\section{Exponential temperature amplification in laser writing}

In laser chemical vapour deposition a focused beam heats a small spot on a substrate, and the surface reaction proceeds at the local temperature. When the thermal conductivity of the substrate falls with temperature as $1/(T-T_k)$, the steady temperature follows from the constant-conductivity solution by a single exponential. This page derives that relation, applies it to a Gaussian beam, and evaluates it for a model silicon carbide crystal.

\subsection{Premises and conventions}

The substrate fills the half-space $z\ge 0$, with $z$ pointing into the crystal. Temperatures are absolute. The premises are:

\begin{enumerate}
\item The state is steady and the beam is at rest.
\item The crystal is homogeneous, and its conductivity is a scalar $k(T)$.
\item All absorbed light is turned into heat at the surface $z=0$. The absorbed flux $q(r)$ does not depend on temperature, and the surface exchanges no other heat.
\item Far from the spot, $T\to T_0$.
\item The conductivity follows
\begin{equation}
k(T)=k_0\,\frac{T_0-T_k}{T-T_k},\qquad T_0>T_k,\quad T>T_k,
\label{eq:law}
\end{equation}
where $k_0=k(T_0)>0$ and $T_k$ is a fit parameter.
\end{enumerate}

The beam has the absorbed flux
\begin{equation}
q(r)=\frac{P}{\pi w^2}\,e^{-r^2/w^2},
\label{eq:beam}
\end{equation}
where $r$ is the distance from the beam axis and $w$ is the radius at which the flux has dropped to $1/e$ of its central value. Integrating over the surface gives $\int_0^\infty q\,2\pi r\,dr=P$, so $P$ is the absorbed power.

With Fourier's law, energy conservation gives the problem to be solved:
\begin{equation}
\nabla\cdot\left[k(T)\nabla T\right]=0\ (z>0),\qquad
-k(T)\frac{\partial T}{\partial z}=q\ (z=0),\qquad
T\to T_0\ \text{far away}.
\label{eq:nonlinear}
\end{equation}
A solution is understood to be smooth inside the crystal and to have continuous first derivatives up to the surface.

\subsection{Step 1: make the problem linear}

Define the Kirchhoff variable
\begin{equation}
\theta(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT'.
\label{eq:kirchhoff}
\end{equation}
It has the unit of temperature and vanishes at $T=T_0$. The chain rule gives
\begin{equation}
\nabla\theta=\frac{k(T)}{k_0}\nabla T,
\qquad\text{so}\qquad
k(T)\nabla T=k_0\nabla\theta .
\label{eq:flux}
\end{equation}
Inserting this in (\ref{eq:nonlinear}) yields
\begin{equation}
\nabla^2\theta=0\ (z>0),\qquad
-k_0\frac{\partial\theta}{\partial z}=q\ (z=0),\qquad
\theta\to0\ \text{far away}.
\label{eq:linear}
\end{equation}
These are the equations for the temperature rise in a crystal of constant conductivity $k_0$ under the same beam. Thus $\theta$ is the linear rise.

The premise on $q$ enters here: a flux that depended on $T$ would become a function of $\theta$, and the boundary condition would in general no longer be linear.

\subsection{Step 2: invert the Kirchhoff variable}

For the law (\ref{eq:law}) the integral is elementary:
\begin{equation}
\theta=(T_0-T_k)\int_{T_0}^{T}\frac{dT'}{T'-T_k}
=(T_0-T_k)\ln\frac{T-T_k}{T_0-T_k}.
\label{eq:log}
\end{equation}
As $T$ runs from $T_k$ to infinity, $\theta$ rises continuously from $-\infty$ to $+\infty$. Each value of $\theta$ therefore belongs to one temperature above $T_k$. Dividing by $T_0-T_k$ and exponentiating gives
\begin{equation}
\boxed{\,T=T_k+(T_0-T_k)\exp\left(\frac{\theta}{T_0-T_k}\right)\,}
\label{eq:result}
\end{equation}
at every point of the crystal. Because the map is smooth in both directions, problems (\ref{eq:nonlinear}) and (\ref{eq:linear}) are equivalent.

\subsection{Step 3: solve the linear problem}

A point source of power $dP$ on the surface produces the rise $dP/(2\pi k_0R)$ at distance $R$. This function is harmonic away from the source. It carries the power $k_0\,[dP/(2\pi k_0R^2)]\,2\pi R^2=dP$ through each hemisphere, and its $z$-derivative vanishes on the rest of the surface. Adding the sources gives
\begin{equation}
\theta(x,y,z)=\frac{1}{2\pi k_0}\int\frac{q(x',y')}{R}\,dx'dy',
\qquad R^2=(x-x')^2+(y-y')^2+z^2 .
\label{eq:sum}
\end{equation}

\paragraph{Boundary flux.} Differentiation gives
\begin{equation}
-k_0\frac{\partial\theta}{\partial z}=\int q(x',y')\,\frac{z}{2\pi R^3}\,dx'dy'.
\label{eq:kernel}
\end{equation}
The weight $z/(2\pi R^3)$ is positive and integrates to 1 over the plane. Its part outside an in-plane distance $\delta$ is $z/\sqrt{\delta^2+z^2}$, which tends to zero as $z\to0$. Since $q$ is bounded and continuous, the right side tends to $q(x,y)$, as required. In-plane derivatives of $\theta$ can be transferred to the smooth function $q$, so they too are continuous up to the surface.

\paragraph{Decay.} Take a point at distance $D$ from the spot centre and split the integral of $q/R$. Sources with $r'<D/2$ have $R>D/2$ and contribute at most $2P/D$. Among the others, those with $R<w$ contribute at most $2\pi w\,q(D/2)$, and those with $R\ge w$ at most $(P/w)e^{-D^2/(4w^2)}$. All three bounds vanish as $D\to\infty$, so $\theta\to0$.

\paragraph{Uniqueness.} The difference of two solutions is harmonic, has zero normal derivative at $z=0$ and vanishes far away. Its even continuation to $z<0$ is harmonic in all space and vanishes at infinity. By the maximum principle it is zero. The linear solution is unique, and by the equivalence in Step 2 so is the temperature field.

\subsection{Step 4: temperature at the spot centre}

At $r=z=0$ the distance $R$ equals $r'$, which cancels against the area element $2\pi r'dr'$:
\begin{equation}
\theta_c=\frac{1}{k_0}\int_0^\infty q(r')\,dr'
=\frac{P}{\pi w^2k_0}\,\frac{\sqrt{\pi}\,w}{2}
=\frac{P}{2\sqrt{\pi}\,k_0w}.
\label{eq:centre}
\end{equation}

This is the largest value of $\theta$ in the crystal. First, at fixed $(x,y)$, increasing $z$ increases every $R$ and lowers $\theta$. Second, a Gaussian is a sum of uniform discs centred on the axis, so it suffices to consider one disc of radius $a$. Compare it with an equal disc centred at an off-axis surface point. The parts not shared by the two discs have equal areas. Points in the unshared part of the original disc lie farther than $a$ from the off-axis point, while those in the unshared part of the shifted disc lie nearer than $a$. The original disc therefore gives a smaller integral of $1/R$ at the off-axis point than at its own centre.

Since $q>0$ also gives $\theta>0$, all temperatures in the crystal lie between $T_0$ and the central value $T_c$.

Put $A=k_0(T_0-T_k)$, so that $k(T)=A/(T-T_k)$. Substituting (\ref{eq:centre}) in (\ref{eq:result}) gives
\begin{equation}
T_c=T_k+(T_0-T_k)\,e^{x_c},\qquad
x_c=\frac{\theta_c}{T_0-T_k}=\frac{P}{2\sqrt{\pi}\,A\,w}.
\label{eq:peak}
\end{equation}
The constant $A$ belongs to the conductivity law and does not depend on the chosen $T_0$. The exponent is therefore set by $P/w$ and the material law.

\subsection{Consequences for writing}

\paragraph{Amplification.} With $x=\theta/(T_0-T_k)$, the ratio of the true rise to the linear rise is
\begin{equation}
M(x)=\frac{T-T_0}{\theta}=\frac{e^x-1}{x}
=\sum_{n=0}^{\infty}\frac{x^n}{(n+1)!}.
\label{eq:amp}
\end{equation}
Every coefficient is positive, so for $x>0$ the factor exceeds 1 and increases with $x$.

\paragraph{Narrower hot spot.} Away from the centre $x<x_c$, hence $M(x)<M(x_c)$ and
\begin{equation}
\frac{T-T_0}{T_c-T_0}=\frac{\theta\,M(x)}{\theta_c\,M(x_c)}<\frac{\theta}{\theta_c}.
\label{eq:narrow}
\end{equation}
The true temperature profile, scaled to its peak, lies below the scaled linear profile.

\paragraph{Substrate preheating.} At fixed $P$ and $w$, equation (\ref{eq:peak}) gives $\partial T_c/\partial T_0=e^{x_c}$. A small change of the base temperature reaches the spot centre multiplied by this factor.

\paragraph{Growth rate.} Let the local growth rate be $G=G_0\exp[-E_a/(k_BT)]$, with $G_0$ and the activation energy $E_a$ constant. Since $\theta_c$ is proportional to $P$, we have $P\,\partial T_c/\partial P=\theta_c e^{x_c}$, and at the centre
\begin{equation}
S=\frac{\partial\ln G}{\partial\ln P}
=\frac{E_a}{k_BT_c^2}\,\theta_c\,e^{x_c}.
\label{eq:sens}
\end{equation}
For constant conductivity $k_0$ the corresponding value is $S_{\rm lin}=E_a\theta_c/[k_B(T_0+\theta_c)^2]$.

\subsection{Numerical illustration: a model silicon carbide crystal}

The model crystal represents silicon carbide with a scalar conductivity. Its law is fitted to two assumed readings: $k_1=250$ W/(m K) at $T_1=400$ K and $k_2=65$ W/(m K) at $T_2=1200$ K. The numbers below are results for this model.

Both readings must give the same $A$, so $k_1(T_1-T_k)=k_2(T_2-T_k)$. Solving for the fit parameter,
\begin{equation}
T_k=\frac{k_1T_1-k_2T_2}{k_1-k_2},\qquad A=k_1(T_1-T_k).
\label{eq:fit}
\end{equation}
This gives $T_k=118.9$ K and $A=7.027 \times 10^{4}$ W/m.

The base temperature is $T_0=500$ K, the absorbed power is $P=1.2$ W and the beam radius is $w=5000$ nm. The growth reaction has an assumed activation energy $E_a=1.5$ eV. The equations above then give:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Conductivity at the base temperature, $k_0=A/(T_0-T_k)$ & 184.4 W/(m K) \\
Linear rise, $\theta_c$ & 367.2 K \\
Exponent, $x_c$ & 0.963 \\
Linear estimate of the peak, $T_0+\theta_c$ & 867.2 K \\
True peak of the model, $T_c$ & 1117.6 K \\
Amplification of the rise, $M(x_c)$ & 1.68 \\
Preheating factor, $e^{x_c}$ & 2.62 \\
Growth sensitivity, $S$ & 13.4 \\
Growth sensitivity at constant $k_0$, $S_{\rm lin}$ & 8.50 \\
\hline
\end{tabular}
\end{center}

Both $T_0$ and $T_c$ lie between the two fitted temperatures, so the whole temperature field lies within the fitted interval. The falling conductivity raises the peak by 250.5 K above the linear estimate. In this model a power increase of 1 percent raises the central growth rate by about 14 percent, when the local power law with exponent $S$ is used; with constant conductivity the same estimate gives 8.8 percent.

The true peak temperature $T_c$ bends upward away from the straight line of the linear estimate $T_0+\theta_c$, and the gap between them widens as the absorbed power grows. Both are plotted against $P$ for the model crystal, with the base temperature fixed at $T_0=500$ K and the beam radius at $w=5000$ nm. The right edge, at $P=1.2$ W, is the case in the table.

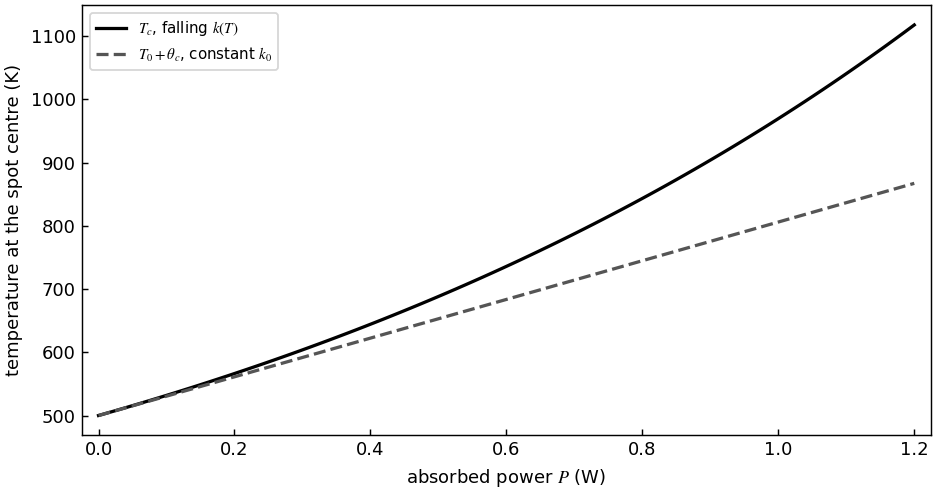

